Convergence of the transcorrelated energy: two atoms on a ring

With M plane waves per atom, the ground-state energy of two atoms with a contact interaction in one dimension has an error proportional to M⁻¹. A similarity transformation that removes the cusp of the wave function changes this to M⁻³. At each "Predict", work out your answer before reading on.

1. The model

Two Li-6 atoms of mass m have an antisymmetric spin state and hence a symmetric spatial wave function. They move with zero total momentum on a ring of circumference ℓ and interact through gδ(x₁ − x₂), with g > 0. With θ = 2π(x₁ − x₂)/ℓ and energies in units of ε = 4π²ħ²/(mℓ²),

H = −d²/dθ² + 2πa δ(θ),   a = mgℓ/(4π²ħ²).

Functions have period 2π. The product ⟨f|v⟩ is the average of f*v over a period, and the Fourier coefficients of f are ⟨exp(inθ)|f⟩. Let s = π − θ for 0 < θ < 2π, continued periodically.

Integrating the Schrödinger equation across θ = 0 gives the cusp condition ψ′(0+) = πaψ(0). The nondegenerate ground state is

ψ = cos κs,   E = κ²,   κ tan πκ = πa,   0 < κ < 1/2,

and its relative density at contact is

ρ = ψ(0)²/⟨ψ|ψ⟩ = 2cos²(πκ)/[1 + sin(2πκ)/(2πκ)].

The basis consists of exp(inθ) with |n| ≤ N, which gives each atom M = 2N + 1 plane waves. The transcorrelated Hamiltonian is H̄ = exp(−u) H exp(u), with the choice u = −as²/2.

Predict: what happens to the delta function?

The slope u′ = as jumps by 2πa at contact, so u″ = 2πaδ(θ) − a. The transformation adds −2u′ d/dθ − u″ − u′² to H, and the delta functions cancel:

H̄ = −d²/dθ² + W,   W = −2as d/dθ + a − a²s².   (1)

H̄ is not Hermitian. For the eigenvalue E its right eigenfunction is φ = exp(−u)ψ and its left eigenfunction is χ = exp(u)ψ, with Fourier coefficients R(n) and L(n). It follows that χ(0)φ(0)/⟨χ|φ⟩ = ρ.

Write E(N) and Ē(N) for the eigenvalues of the truncated H and H̄ that tend to E. The sign ≃ means that the ratio of the two sides tends to 1 as N grows at fixed a.

2. First route: the tails of the eigenfunctions

Let φ̃ be the right eigenvector of the truncated H̄, and let Q project on |n| > N. Then H̄φ̃ = Ē(N)φ̃ + QH̄φ̃, and the product with χ gives

[Ē(N) − E]⟨χ|φ̃⟩ = −⟨Qχ|H̄φ̃⟩.

Because ⟨Qχ|φ̃⟩ = 0 and (H̄ − E)φ = 0, the right side equals ⟨Qχ|(H̄ − E)(φ − φ̃)⟩.

Predict: what does the kinetic energy contribute to this expression?

It is diagonal in n, and φ̃ has no components beyond N, so it contributes a tail sum:

[Ē(N) − E]⟨χ|φ̃⟩ = Σ n²L(n)R(n) + ⟨Qχ|(W − E)(φ − φ̃)⟩,   (2)

where the sum runs over |n| > N. The same identity holds for H, with χ = φ = ψ and W replaced by 2πaδ(θ).

For an even function f that is smooth apart from contact, repeated integration by parts gives the Fourier coefficient

−f′(0+)/(πn²) + f‴(0+)/(πn⁴) + O(n⁻⁶).   (3)

Predict: do both φ and χ lose the cusp?

At contact the logarithmic slopes of ψ and exp(u) are each πa. They cancel in φ and add in χ, so φ′(0+) = 0 and χ′(0+) = 2πaχ(0). The tail of φ therefore needs the third derivative. Equation (1) gives, away from contact,

φ″ = −2asφ′ + (a − a²s² − E)φ.

Hence φ″(0) = (a − π²a² − E)φ(0). Differentiating once more, with s′ = −1, gives

φ‴(0+) = −2πaφ″(0) + 2πa²φ(0) = 2πa(E + π²a²)φ(0).

By (3), the coefficients of ψ behave as −aψ(0)/n², while

L(n) ≃ −2aχ(0)/n²,   R(n) ≃ 2a(E + π²a²)φ(0)/n⁴.   (4)

To bound the last term of (2), use the norm defined by ‖f‖² = ⟨f|f⟩ + ⟨f′|f′⟩. The Babuška–Osborn theorem applies to a simple eigenvalue of an operator whose form is bounded and, after addition of a constant, coercive in this norm. It states that, for large N and suitable scaling, ‖φ − φ̃‖ is at most a constant times ‖Qφ‖. The conditions hold because W is of first order with bounded coefficients.

By (4), ‖Qφ‖ is O(N^(−5/2)) and the root mean square of Qχ is O(N^(−3/2)). The Cauchy–Schwarz inequality then makes the last term of (2) O(N⁻⁴). Also ⟨χ|φ̃⟩ tends to ⟨χ|φ⟩.

The theorem covers H as well, since in one dimension this norm bounds the value of a function at a point. There Qψ is O(N⁻¹) at contact and the eigenvector error is O(N^(−1/2)), so the last term of (2) is O(N^(−3/2)).

Predict: which powers of N do the two tail sums give?

For H the terms fall as n⁻², and the sum of n⁻² over |n| > N behaves as 2/N. For H̄ they fall as n²·n⁻²·n⁻⁴ = n⁻⁴, whose sum behaves as 2/(3N³). Each tail sum thus dominates its remainder. With N ≃ M/2,

E(N) − E ≃ 4a²ρ/M,   (5)

Ē(N) − E ≃ −(64/3) a²ρ(E + π²a²)/M³.   (6)

The opposite signs of L and R put Ē(N) below E for large N, so the transcorrelated energy is no upper bound.

3. Second route: enlarging the matrix step by step

This route starts from the matrix elements and finds the energy gained or lost by each new pair of plane waves. For n ≠ 0 the Fourier coefficients of s and s² are 1/(in) and 2/n²; their averages are 0 and π²/3. Equation (1) therefore gives

H̄(n,n) = n² + a − π²a²/3,

H̄(n,j) = −2aj/(n − j) − 2a²/(n − j)²   for n ≠ j.   (7)

The matrix of H has n² + a on the diagonal and a elsewhere. Both matrices are unchanged when both indices change sign, and the eigenvectors considered are even.

Let r be the right eigenvector at cutoff N and λ the left eigenvector at cutoff N − 1. With sums over |j| < N, define

A = Σ H̄(N,j)r(j),   B = Σ λ(j)H̄(j,N),   S = Σ λ(j)r(j),

and put D = H̄(N,N) + H̄(N,−N), so that D ≃ N².

Predict: how can the new amplitudes r(N) = r(−N) be eliminated?

Row N of the eigenvalue equation gives r(N) = −A/[D − Ē(N)]. The inner rows, multiplied by λ and summed, give [Ē(N) − Ē(N − 1)]S = 2Br(N). Together they yield

Ē(N) − Ē(N − 1) = −2AB/([D − Ē(N)]S).   (8)

Take as a premise that the eigenvalues and eigenvector components converge to those of the full problem. Assume also that, for j ≠ 0, |λ(j)| and j²|r(j)| stay below a constant times |j|^(−p), with p > 1 and the constant independent of N. For H, assume this bound for |λ(j)| and |r(j)|.

Predict: the first term of H̄(N,j) is of order 1/N at fixed j. Is A of that order?

Since r is even, the terms j and −j combine, and the order 1/N cancels:

A = −2a Σ j²r(j)/(N² − j²) − 2a² Σ r(j)/(N − j)².

Under the premise, terms with |j| > N/2 contribute O(N^(1−p) ln N) to N²A and to B, which tends to zero. In the remaining terms the limit can be taken under the sum, by dominated convergence. Thus

N²A → −2a Σ j²R(j) − 2a² Σ R(j) = −2a[aφ(0) − φ″(0)],

with these sums over all j. The bound makes φ twice continuously differentiable, and evenness then requires φ′(0) = 0. The equation H̄φ = Eφ at contact gives aφ(0) − φ″(0) = (E + π²a²)φ(0), so

A ≃ −2a(E + π²a²)φ(0)/N².

In the other direction, H̄(j,N) tends to 2a at fixed j, so B → 2aχ(0). Finally S → ⟨χ|φ⟩, and (8) becomes

Ē(N) − Ē(N − 1) ≃ 8a²ρ(E + π²a²)/N⁴.   (9)

Predict: what replaces (9) for the untransformed matrix?

All its off-diagonal elements equal a, so A and B both tend to aψ(0), and

E(N) − E(N − 1) ≃ −2a²ρ/N².   (10)

The error at cutoff N is minus the sum of all later increments. Summing (10) gives 2a²ρ/N, and summing (9) gives −(8/3)a²ρ(E + π²a²)/N³. With N ≃ M/2 these are (5) and (6).

4. A numerical example

Take m = 6.015 amu, an assumed circumference of 10000 nm and an assumed coupling a = 0.5. For this model ε/h = 663 Hz, E = 0.1742 and ρ = 0.1109. The table compares the eigenvalue errors of the truncated matrices with the two laws, in units of ε.

M | E(N) − E | law (5) | Ē(N) − E | law (6)
7 | 0.0172 | 0.0158 | −0.00305 | −0.00455
13 | 0.00891 | 0.00853 | −6.28 × 10⁻⁴ | −7.11 × 10⁻⁴
25 | 0.00454 | 0.00444 | −9.66 × 10⁻⁵ | −1.00 × 10⁻⁴
49 | 0.00229 | 0.00226 | −1.32 × 10⁻⁵ | −1.33 × 10⁻⁵

Predict: what are the slopes of ln|error| against ln M between the last two rows?

They are −1.02 for H and −2.96 for H̄, compared with the limits −1 and −3.

The plot below shows the magnitudes of the tabulated errors against M on logarithmic axes, at a = 0.5, with the laws (5) and (6) as straight lines. As M grows, the points for H approach their line from above and those for H̄ approach theirs from below. At the largest cutoff the transformation reduces the magnitude of the error by a factor of about 170.

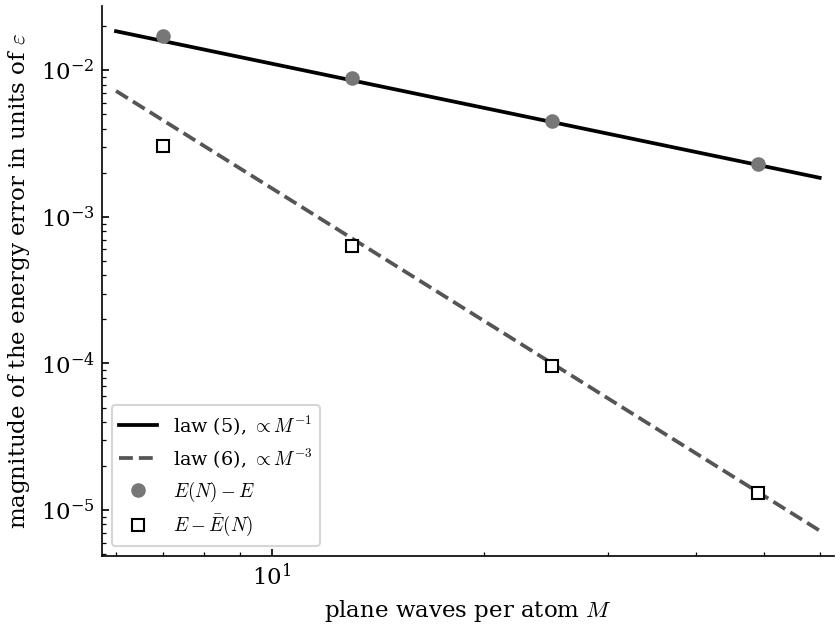

5. What each route assumes

Both routes take a zero-range repulsion of fixed strength, zero total momentum, the nondegenerate ground state and large N. Both use a fixed u whose slope at contact matches the cusp condition, since that match cancels the delta function in (1).

The first route needs eigenfunctions that are smooth apart from contact, their derivatives at contact, and the Babuška–Osborn theorem. It uses no individual matrix element. It traces the gain of two powers to R, which falls as n⁻⁴ while L keeps the n⁻² tail of a cusp.

The second route needs the matrix (7), the evenness of the eigenvectors, and the stated convergence and bounds. It uses neither the expansion (3) nor the tails (4). It traces the same gain to the coupling A, which falls as N⁻² while B tends to a constant.

For the power counting of the first route in three dimensions, replace the contact interaction by one that leaves the wave function finite at zero separation, with a cusp linear in the separation. Take two premises: the tail sum again dominates, and the leading nonsmooth term is linear in the separation for χ (cusp kept) and cubic for φ (cusp removed). The three-dimensional Fourier transforms of these terms give L ∝ k⁻⁴ and R ∝ k⁻⁶ at large wave number k.

Predict: what is the rate for a cutoff K, where M ∝ K³?

The volume element adds a factor k², so the error is proportional to the integral of k²·k²·k⁻⁴·k⁻⁶ from K to infinity. This is proportional to K⁻⁵, or M^(−5/3). With the cusp kept in both factors, L = R ∝ k⁻⁴, the same integral gives K⁻³, or M⁻¹.